Question: Why does Σ r·F miss the pressure of a one-atom periodic cell?

I have a simple cubic crystal with one atom in a periodic cubic cell. The atom repels its own images, so compressing the cell raises the energy, and that should add to the pressure. But the forces from opposite images cancel, so F = 0, and the formula PV = N k_B T + ⅓⟨Σ r_i·F_i⟩ returns the ideal-gas value whatever the potential. What is the correct pressure tensor of a periodic system, and how do I compute it when the potential has three-body terms?

Answer

The energy of a periodic system depends on the cell as well as on the atomic positions, and your formula omits the derivative with respect to the cell. The six problems below derive that term, turn it into a sum over forces and evaluate it for your crystal.

Conventions. Take N classical atoms of masses m_i in the canonical ensemble at temperature T, with no constraint on the total momentum. The matrix h has the three cell vectors as its columns, and V = det h > 0. Atom i at r_i has images at r_i + hn, where n is a triple of integers. The indices a, b, c run over the three components.

The potential energy per cell, U(r, h), is continuously differentiable and is unchanged when an atom is replaced by one of its images. The force F_i = −∂U/∂r_i is taken at fixed h, with all images of atom i moving together.

A strain is a small matrix ε that takes h to (1 + ε)h. With A the Helmholtz free energy, the pressure tensor is defined by

V P_ab = −∂A/∂ε_ab at ε = 0, with N and T fixed.

The stress tensor, with tension positive, is −P_ab. The scalar pressure is P = ⅓ Σ_a P_aa. An isotropic strain ε_ab = η δ_ab changes V by 3ηV to first order, so P = −∂A/∂V at fixed cell shape.

Problem 1. Express P_ab as an ensemble average.

Solution. Start from A = −k_B T ln Z, with

Z = C ∫ exp[−(K + U)/(k_B T)] Π_i d³r_i d³p_i,

where K = Σ_i p_i²/(2m_i) and C does not depend on the cell. The positions range over the strained cell, so the limits depend on ε. Substitute

r_i = (1 + ε) r_i′,  p_i = (1 + εᵀ)⁻¹ p_i′.

The r_i′ range over the unstrained cell. For each atom the two Jacobians, det(1 + ε) and its reciprocal, cancel. All dependence on ε now sits in the exponent, and therefore ∂A/∂ε_ab = ⟨∂(K + U)/∂ε_ab⟩ at fixed primed variables.

To first order p_ib = p_ib′ − Σ_a ε_ab p_ia′. With velocities v_i = p_i/m_i this gives ∂K/∂ε_ab = −Σ_i m_i v_ia v_ib, so

V P_ab = ⟨Σ_i m_i v_ia v_ib⟩ − ⟨∂U/∂ε_ab⟩.   (1)

In the last derivative the atoms and the cell are strained together. Define the virial tensor W_ab = −∂U/∂ε_ab and call its trace W. By equipartition the kinetic term is N k_B T δ_ab, and the trace of (1) becomes

PV = N k_B T + ⅓⟨W⟩.   (2)

Problem 2. Relate W to the single sum Σ r_i·F_i.

Solution. The strain component ε_ab changes r_ia by ε_ab r_ib and h_ac by ε_ab h_bc. The chain rule applied to U(r, h) gives

W_ab = Σ_i F_ia r_ib − Σ_c (∂U/∂h_ac)_r h_bc,   (3)

where the subscript r means that all Cartesian positions r_i are held fixed. The trace of the last sum is the derivative of U with respect to η when h alone is scaled by 1 + η. Since dV/V = 3 dη,

W = Σ_i r_i·F_i − 3 (∂U/∂V)_r V,   (4)

at fixed cell shape. The second term arises because enlarging the cell at fixed r_i still moves the images. Your formula is (2) with this term dropped.

The single sum also depends on which image represents each atom. Replacing r_j by r_j + hn leaves U unchanged in every strained cell, so W and the forces are unchanged. Yet Σ r_i·F_i changes by (hn)·F_j, and the cell term in (4) has to change by the opposite amount.

Problem 3. Write W_ab in terms of forces for a many-body potential.

Solution. Assume U = Σ_G u_G, where each group G is a finite set of atoms in the infinite periodic array: a pair, a triplet or a larger cluster. Different images of one atom count as different members. Groups that differ by a lattice translation are counted once, and the range is finite, so finitely many groups contribute.

Member μ sits at x_μ = r_i + hn_μ for some atom i. Assume that u_G is a function of the x_μ with no further dependence on h, and that it is unchanged when all members are translated together. Define the force of the group on a member as

f_μ = −∂u_G/∂x_μ,

with the other members held fixed, even those that are images of the same atom.

The strain multiplies both r_i and h by 1 + ε, so it takes every x_μ to (1 + ε)x_μ. The chain rule now gives

W_ab = Σ_G Σ_μ f_μa x_μb.   (5)

The form "position times force" is thus restored, provided that the sum runs over all members of each group, at their image positions.

Translation invariance gives Σ_μ f_μ = 0 within each group. Each group may therefore be given its own origin, and (5) does not depend on which periodic copy of the group is used.

To recover (3), note that F_i is the sum of f_μ over all members, in all groups, that are atom i or its images. Inserting x_μ = r_i + hn_μ into (5) gives

W_ab = Σ_i F_ia r_ib + Σ_G Σ_μ f_μa (hn_μ)_b.

The last sum is the cell term of (3), expressed through forces.

Problem 4. Apply (5) to one atom in a cubic cell of side L, with a pair potential φ(r) that vanishes for r ≥ r_c. Take r_c/√2 < L < r_c.

Solution. Moving the atom translates the whole lattice, so U does not depend on its position. Hence F = 0 and the single sum vanishes.

For a pair at distance d along the unit vector e, put the origin at the first member. The second sits at d e and feels the force −φ′(d) e, so the pair contributes −d φ′(d) e_a e_b to (5). Here and below a prime on a function denotes its derivative.

The six nearest images are within range, and the next ones, at √2 L, are not. The bonds to +x and −x are lattice translations of each other, and likewise for y and z. There are three groups, one along each axis, and their sum is

W_ab(pair) = −L φ′(L) δ_ab.   (6)

Both ends of each bond are copies of the same atom. Their opposite forces cancel in F, but they act at points a distance L apart and so contribute to (5).

Problem 5. Add a three-body term. For every central atom and every unordered pair of its neighbours, at distances d₁, d₂ along unit vectors e₁, e₂, take the model energy

u = λ g(d₁) g(d₂) q²,  q = cos θ + ⅓,  cos θ = e₁·e₂,

where λ is a constant and g vanishes for distances of r_c or more. Find its virial in the same cell.

Solution. Put the origin at the central atom, which then drops out of (5). Since ∂(cos θ)/∂x₁ = (e₂ − e₁ cos θ)/d₁, the force on the first neighbour is

f₁ = −λ g(d₂) [g′(d₁) q² e₁ + 2 g(d₁) q (e₂ − e₁ cos θ)/d₁],

and f₂ follows by exchanging 1 and 2. Set d₁ = d₂ = L, write g and g′ for the values at L, and define the matrices

S = e₁e₁ᵀ + e₂e₂ᵀ,  M = e₁e₂ᵀ + e₂e₁ᵀ.

One triplet contributes

L (f₁e₁ᵀ + f₂e₂ᵀ) = −λ L g g′ q² S − 2λ g² q (M − S cos θ).

The six neighbours form fifteen triplets: twelve right-angled ones with q² = 1/9 and three straight ones with q² = 4/9.

The second term sums to zero. In a straight triplet e₂ = −e₁, so M = −S and cos θ = −1, and the bracket vanishes. In the right-angled triplets the bracket is M, which cancels among the four sign choices in each coordinate plane.

In the first term, each neighbour direction e belongs to four right-angled triplets and one straight triplet, so it has the weight 4/9 + 4/9 = 8/9. The sum of e_a e_b over the six directions is 2δ_ab. Therefore

W_ab(triplet) = −(16/9) λ L g g′ δ_ab.   (7)

The energy is still independent of the atom's position, so F remains zero.

Problem 6. Find the pressure of the one-atom crystal, check it against the free energy, and evaluate it for a model.

Solution. Insert (6) and (7) into (1), with N = 1 and V = L³. The tensor is isotropic, P_ab = P δ_ab, with

P = k_B T/L³ − [φ′(L) + (16/9) λ g g′]/L².   (8)

For the check, the values of q² over the fifteen triplets add up to 8/3, so

U = 3φ(L) + (8/3) λ g².

The position integral in Z gives a factor V, and A = −k_B T ln V + U plus a term independent of V. With dV/V = 3 dL/L,

−∂A/∂V = k_B T/L³ − ⅓ (dU/dL)/L²,

which reproduces (8). In the language of (4), the whole virial W = −L dU/dL comes from the cell term.

For the model take φ = D t³ and g = t², with t = 1 − r/r_c for r < r_c and t = 0 beyond. Then (8) reads

P = k_B T/L³ + 3 (D t²)/(r_c L²) + (32/9) (λ t³)/(r_c L²),

with t evaluated at r = L. Assume the parameters D = 2 eV, λ = 4 eV and r_c = 4 Å. At L = 3 Å and T = 300 K the condition r_c/√2 < L < r_c holds, t = 0.25, and the model gives

• kinetic term: 0.153 GPa
• pair term: 1.67 GPa
• three-body term: 0.989 GPa
• total pressure: 2.81 GPa

The single-sum formula returns just the kinetic term, which is too small by a factor of 18.3. As T → 0 that term vanishes, while the model crystal keeps a pressure of 2.66 GPa with zero net force on its atom.

The full pressure (8) exceeds the single-sum value k_B T/L³ throughout the range r_c/√2 < L < r_c, as the plot shows for T = 300 K and the same D, λ and r_c. The gap is the sum of the pair and three-body terms, which grow steeply under compression although F = 0 at every L. They vanish as t² and t³ when L approaches r_c = 4 Å, so the two formulas agree only once the images move out of range.

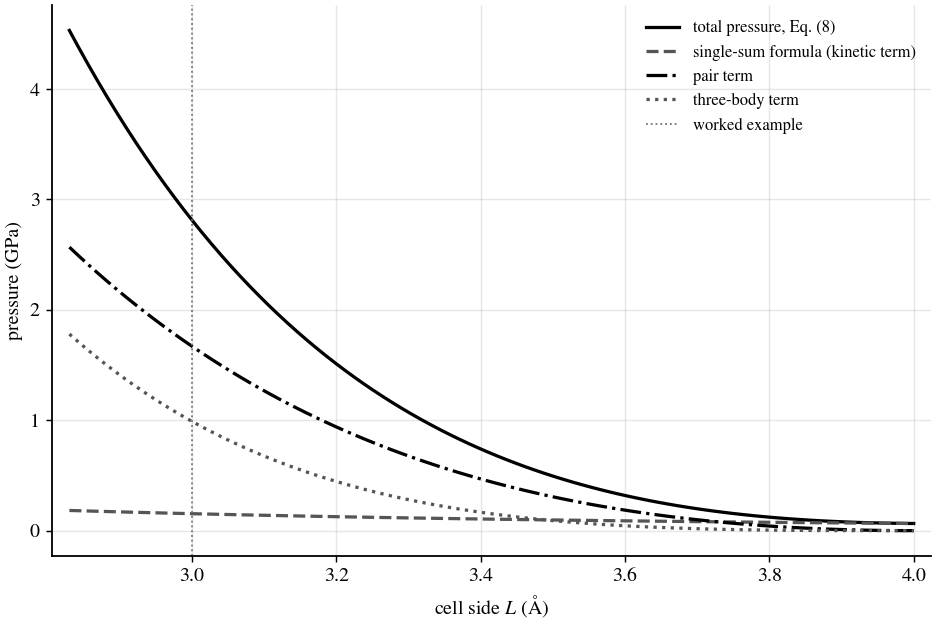

